\section*{Michelson interferometer with Sagnac loop mirrors}

\subsection*{Statement}

A loop mirror is a directional coupler whose two inner ports are joined by a waveguide. If the coupler transfers the power fraction $K$ to its cross port and is lossless, the mirror reflects the power fraction
\begin{equation}
R=4(1-K)K. \label{eq:R}
\end{equation}
Let an equal-split coupler feed two arms, each ended by such a mirror, and let $\varphi=\varphi_1-\varphi_2$ be the difference of the one-way arm phases. For lossless arms and unit input power, the power leaving the second outer port of the input coupler is
\begin{equation}
P_{\mathrm M}=R\cos^2\varphi . \label{eq:main}
\end{equation}
The cross output of a Mach--Zehnder interferometer with two equal-split couplers and the same arms is
\begin{equation}
P_{\mathrm Z}=\cos^2\frac{\varphi}{2}. \label{eq:mz}
\end{equation}
Starting from $\varphi=0$, the Michelson output reaches its first zero at $\varphi=\pi/2$ and the Mach--Zehnder output at $\varphi=\pi$. The one-way phase shift for switching is therefore halved.

If the arms absorb, and arm $j$ transmits the power fraction $a_j$ in one pass, the output becomes
\begin{equation}
P_{\mathrm M}=\frac{R}{4}\left[(a_1-a_2)^2+4a_1a_2\cos^2\varphi\right]. \label{eq:loss}
\end{equation}
When the phase comes from the widening of a depletion layer in an abrupt, symmetric junction, halving the phase reduces the drive voltage by more than a factor of two. With $s$ the widening for Michelson switching divided by the depletion width at zero applied voltage, the voltages for equal arm lengths obey
\begin{equation}
\frac{V_{\mathrm M}}{V_{\mathrm Z}}=\frac14+\frac{1}{4(1+s)}. \label{eq:ratio}
\end{equation}

\subsection*{Premises and conventions}

Fields vary in time as $e^{-i\omega t}$, so a wave that travels forward through an optical phase $\varphi_j$ acquires the factor $e^{i\varphi_j}$. Amplitudes are normalised so that their squared modulus is power. The derivation uses these premises:

\begin{enumerate}
\item Each waveguide carries one mode of fixed polarisation. Couplers are lossless, reciprocal and free of back-reflection.
\item The two loop mirrors are identical. Their loops are lossless and give the same phase $\theta$ in both directions.
\item The unused outer port of each loop mirror and both outer ports of the input coupler are matched, so light that leaves through them does not return.
\item Arm phases and absorptions are constant during one round trip and equal for both directions of travel.
\end{enumerate}

With $t=\sqrt{1-K}$ and $\kappa=\sqrt K$, the coupler of a loop mirror has the transfer matrix
\begin{equation}
C=\begin{pmatrix} t & i\kappa\\ i\kappa & t\end{pmatrix}. \label{eq:C}
\end{equation}
Its diagonal elements describe the through paths and its off-diagonal elements the cross paths. The factor $i$ makes $C$ unitary: the diagonal elements of $C^\dagger C$ are $t^2+\kappa^2=1$, and the off-diagonal elements are $it\kappa-i\kappa t=0$. By reciprocity, the matrix for the reverse direction is the transpose of $C$, which equals $C$.

\subsection*{Proof for the loop mirror}

Send a wave of unit amplitude into the outer port connected to the arm. The coupler divides it into two waves that travel around the loop in opposite directions.

The first wave enters the loop by the through path, with amplitude $t$. It arrives at the other inner port with the added factor $e^{i\theta}$. From there the arm port is reached by the cross path, which contributes $i\kappa$. The second wave enters by the cross path and reaches the arm port by the through path. Both contributions equal $i t\kappa e^{i\theta}$, so the reflected amplitude is
\begin{equation}
r=2it\kappa\,e^{i\theta}=2i\sqrt{K(1-K)}\,e^{i\theta}. \label{eq:r}
\end{equation}
Its squared modulus is the reflectance \eqref{eq:R}.

At the unused outer port, the first wave has passed through twice and the second has crossed twice. Their sum is
\begin{equation}
\tau=\left[t^2+(i\kappa)^2\right]e^{i\theta}=(1-2K)e^{i\theta}. \label{eq:tau}
\end{equation}
The transmitted power is $(1-2K)^2$. It completes the power balance, because
\begin{equation}
4(1-K)K+(1-2K)^2=1 .
\end{equation}
Writing $K=\frac12+\delta$ gives
\begin{equation}
R=1-4\delta^2 . \label{eq:delta}
\end{equation}
The reflected power is thus largest at equal splitting, and a departure $\delta$ from equal splitting lowers it in second order. The loop phase $\theta$ does not affect $R$. It is common to the two mirrors and also cancels from the interferometer powers below.

\subsection*{Proof for the interferometer}

The input coupler has the matrix \eqref{eq:C} with $K=\frac12$:
\begin{equation}
B=\frac{1}{\sqrt2}\begin{pmatrix}1&i\\ i&1\end{pmatrix}.
\end{equation}
Light enters outer port 1. The arms receive the amplitudes $1/\sqrt2$ and $i/\sqrt2$.

One pass through arm $j$ multiplies the amplitude by $\sqrt{a_j}\,e^{i\varphi_j}$, since $a_j$ is a power fraction. The wave passes through the arm, is reflected with amplitude $r$, and passes through the arm again. The round-trip factor is
\begin{equation}
\sqrt{a_j}\,e^{i\varphi_j}\;r\;\sqrt{a_j}\,e^{i\varphi_j}
=r\,a_j\,e^{2i\varphi_j}. \label{eq:trip}
\end{equation}
The phase is doubled, and the single-pass power fraction appears as the round-trip amplitude factor.

On return, light from arm 1 reaches outer port 2 by a cross path, with factor $i/\sqrt2$. Light from arm 2 reaches it by a through path, with factor $1/\sqrt2$. Each contribution has therefore made one through passage and one cross passage, and the output amplitude is
\begin{equation}
E_2=\frac{i r}{2}\left(a_1e^{2i\varphi_1}+a_2e^{2i\varphi_2}\right). \label{eq:E2}
\end{equation}
At outer port 1, the contribution from arm 1 has made two through passages and that from arm 2 two cross passages. The product of the two cross factors is $-1/2$, hence
\begin{equation}
E_1=\frac{r}{2}\left(a_1e^{2i\varphi_1}-a_2e^{2i\varphi_2}\right). \label{eq:E1}
\end{equation}
By the third premise no light enters the device again, so these amplitudes contain every contribution.

The squared modulus of \eqref{eq:E2} is
\begin{equation}
|E_2|^2=\frac R4\left[a_1^2+a_2^2+2a_1a_2\cos 2\varphi\right].
\end{equation}
Insert $\cos2\varphi=2\cos^2\varphi-1$. The terms without a cosine combine to $(a_1-a_2)^2$, which gives \eqref{eq:loss}. Setting $a_1=a_2=1$ gives \eqref{eq:main}.

For lossless arms, \eqref{eq:E1} gives the returned power $R\sin^2\varphi$. Each arm delivers power $1/2$ to its mirror, so the two mirrors together transmit $1-R$. The total is
\begin{equation}
R\cos^2\varphi+R\sin^2\varphi+(1-R)=1 .
\end{equation}
In the off state of port 2, the reflected power thus returns to the input port.

\subsection*{Comparison with the Mach--Zehnder interferometer}

In the Mach--Zehnder interferometer the arms lead to a second equal-split coupler, and each arm is traversed once. The two paths to the cross output again contain one through and one cross passage each. The amplitude is
\begin{equation}
E_{\mathrm Z}=\frac i2\left(\sqrt{a_1}\,e^{i\varphi_1}+\sqrt{a_2}\,e^{i\varphi_2}\right). \label{eq:EZ}
\end{equation}
For $a_1=a_2=1$ its squared modulus is $\frac12(1+\cos\varphi)=\cos^2(\varphi/2)$, which proves \eqref{eq:mz}.

The first zeros of the two responses follow from $\cos\varphi=0$ and $\cos(\varphi/2)=0$. They lie at
\begin{equation}
\varphi_{\mathrm M}=\frac\pi2,\qquad \varphi_{\mathrm Z}=\pi . \label{eq:switch}
\end{equation}
The slopes with respect to the one-way phase difference are
\begin{equation}
\frac{dP_{\mathrm M}}{d\varphi}=-R\sin2\varphi,\qquad
\frac{dP_{\mathrm Z}}{d\varphi}=-\frac12\sin\varphi .
\end{equation}
Their largest magnitudes are $R$ and $\frac12$, so the Michelson device is steeper by the factor $2R$ at the respective points of steepest response.

The gain in phase can also be taken as a gain in length. Let the phase and the logarithm of the transmission of each arm be proportional to its length. Halving the length then replaces $\varphi_j$ by $\varphi_j/2$ and $a_j$ by $\sqrt{a_j}$. With these replacements, the bracket in \eqref{eq:E2} becomes the bracket in \eqref{eq:EZ}. At every drive voltage,
\begin{equation}
P_{\mathrm M}(L/2)=R\,P_{\mathrm Z}(L). \label{eq:half}
\end{equation}
A Michelson modulator of half the length therefore has the response of the Mach--Zehnder modulator, scaled by the mirror reflectance. This holds with absorption in the arms included.

\subsection*{Drive by carrier depletion}

Take an abrupt junction with the same dopant density $N$ on both sides, full depletion inside a layer of width $W$, and neutral material outside it. Let $V\ge0$ be the reverse voltage, $V_{\mathrm b}$ the built-in potential and $\varepsilon_r$ the static dielectric constant. Charge neutrality places $W/2$ on each side. By Gauss's law, the field magnitude at distance $x$ from the junction is
\begin{equation}
F(x)=\frac{qN}{\varepsilon_r\varepsilon_0}\left(\frac W2-|x|\right),\qquad |x|\le\frac W2 .
\end{equation}
Its integral across the layer is $qNW^2/(4\varepsilon_r\varepsilon_0)$ and must equal $V_{\mathrm b}+V$. Therefore
\begin{equation}
W(V)=\sqrt{\frac{4\varepsilon_r\varepsilon_0(V_{\mathrm b}+V)}{qN}}
=W_0\sqrt{1+\frac{V}{V_{\mathrm b}}},\qquad W_0=W(0). \label{eq:W}
\end{equation}

Let removal of the carriers raise the material index by $\delta n$ and lower the material power absorption coefficient by $\delta\alpha$. The optical model assigns to a widening $\Delta W=W(V)-W_0$ the fraction $\Delta W/w$ of these changes, where $w$ is an effective mode width. Both arms have length $L$, arm 1 is driven, and arm 2 stays at zero applied voltage. The arms are in phase at $V=0$. At vacuum wavelength $\lambda$,
\begin{equation}
\varphi=\frac{2\pi L}{\lambda}\,\delta n\,\frac{\Delta W}{w}. \label{eq:phase}
\end{equation}
Setting $\varphi=\pi/2$ gives the widening for Michelson switching,
\begin{equation}
\Delta W_{\mathrm M}=\frac{\lambda w}{4\,\delta n\,L},\qquad s=\frac{\Delta W_{\mathrm M}}{W_0}. \label{eq:s}
\end{equation}
Mach--Zehnder switching needs $2\Delta W_{\mathrm M}$. Equation \eqref{eq:W} gives $V=V_{\mathrm b}[(W/W_0)^2-1]$. Inserting $W/W_0=1+s$ and $W/W_0=1+2s$ yields
\begin{equation}
V_{\mathrm M}=V_{\mathrm b}(2s+s^2),\qquad
V_{\mathrm Z}=4V_{\mathrm b}(s+s^2). \label{eq:V}
\end{equation}
Their quotient is $(2+s)/[4(1+s)]$, which is \eqref{eq:ratio}. For $s>0$ it lies between $\frac14$ and $\frac12$. The reduction beyond one half comes from the square root in \eqref{eq:W}: each further increment of width costs more voltage than the one before.

Depletion also unbalances the arm losses. If $\alpha_0$ is the power absorption coefficient of an undriven arm, then in the off state
\begin{equation}
a_2=e^{-\alpha_0L},\qquad
a_1=a_2e^{g},\qquad
g=\frac{\delta\alpha\,\Delta W_{\mathrm M}L}{w}=\frac{\lambda\,\delta\alpha}{4\,\delta n}. \label{eq:g}
\end{equation}
The last form follows from \eqref{eq:s}. In the on state, $V=0$ and both transmissions equal $a_2$. Equation \eqref{eq:loss} then gives
\begin{equation}
P_{\mathrm{on}}=Ra_2^2,\qquad
P_{\mathrm{off}}=\frac R4a_2^2\left(e^g-1\right)^2, \label{eq:onoff}
\end{equation}
where the off state is defined by $\varphi=\pi/2$. The extinction ratio is
\begin{equation}
\frac{P_{\mathrm{on}}}{P_{\mathrm{off}}}=\left(\frac{2}{e^g-1}\right)^2. \label{eq:ER}
\end{equation}
The mirror reflectance, the arm length and the common absorption cancel. Within this model the extinction is set by $\lambda\,\delta\alpha/\delta n$.

\subsection*{Numerical illustration}

Consider a model silicon carrier-depletion modulator at 300 K and a vacuum wavelength of 1550 nm. Each loop-mirror coupler has a cross fraction of 0.45, each arm is 4 mm long, and the dopant density is 3 × 10¹⁷ cm$^{-3}$ on both sides of the junction. The compiled static dielectric constant of silicon is 11.7 (Ioffe Institute). The remaining parameters are assumed:

\begin{itemize}
\item built-in potential $V_{\mathrm b}$: 0.9 V;
\item effective mode width $w$: 400 nm;
\item index change $\delta n$: 0.0005;
\item absorption change $\delta\alpha$: 2 cm$^{-1}$;
\item undriven-arm absorption $\alpha_0$: 2 cm$^{-1}$.
\end{itemize}

Equation \eqref{eq:R} gives a mirror reflectance of 0.990. The fraction 0.0100 of the power incident on each mirror leaves through its unused port.

The depletion width at zero applied voltage is 88.1 nm by \eqref{eq:W}. Equation \eqref{eq:s} requires a widening of 77.5 nm for a one-way phase shift of $\pi/2$, so $s$ is 0.880. The switching voltages from \eqref{eq:V} are 2.28 V for the Michelson modulator and 5.95 V for a Mach--Zehnder modulator with the same arms. Their ratio is 0.383, below one half as \eqref{eq:ratio} requires. Even at the larger voltage the depletion layer, 243 nm wide, is narrower than the effective mode width.

One pass through an undriven arm transmits the power fraction 0.449. By \eqref{eq:onoff}, the Michelson output is 0.200 of the input power in the on state and 0.00140 in the off state. The extinction ratio is 21.5 dB. At the same arm length, the on-state output of the Mach--Zehnder modulator is 0.449 of the input, because its light crosses an arm once. The lower switching voltage of the Michelson modulator is thus accompanied by a lower on-state output. These voltages and powers belong to the model with the assumed parameters; the reflectance follows from the coupler fraction alone under the stated premises.

The plot below shows the output of both modulators against the reverse voltage on arm 1, for arms of 4 mm, a loop-mirror cross fraction of 0.45 and the other parameters as listed, with absorption included. The Michelson output starts lower but is nearly extinguished at $V_{\mathrm M}$, 2.28 V, whereas the Mach--Zehnder output comes close to zero only near $V_{\mathrm Z}$, 5.95 V.

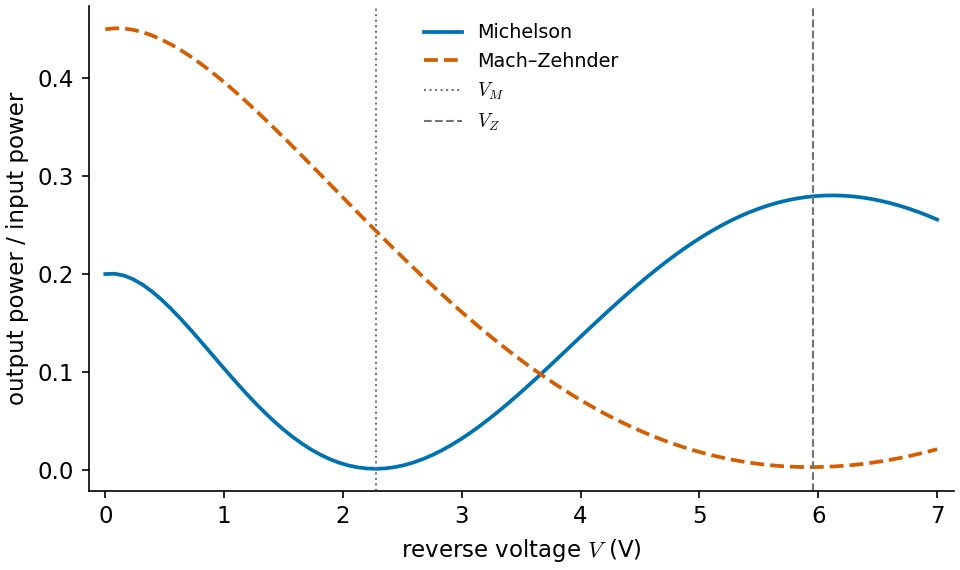

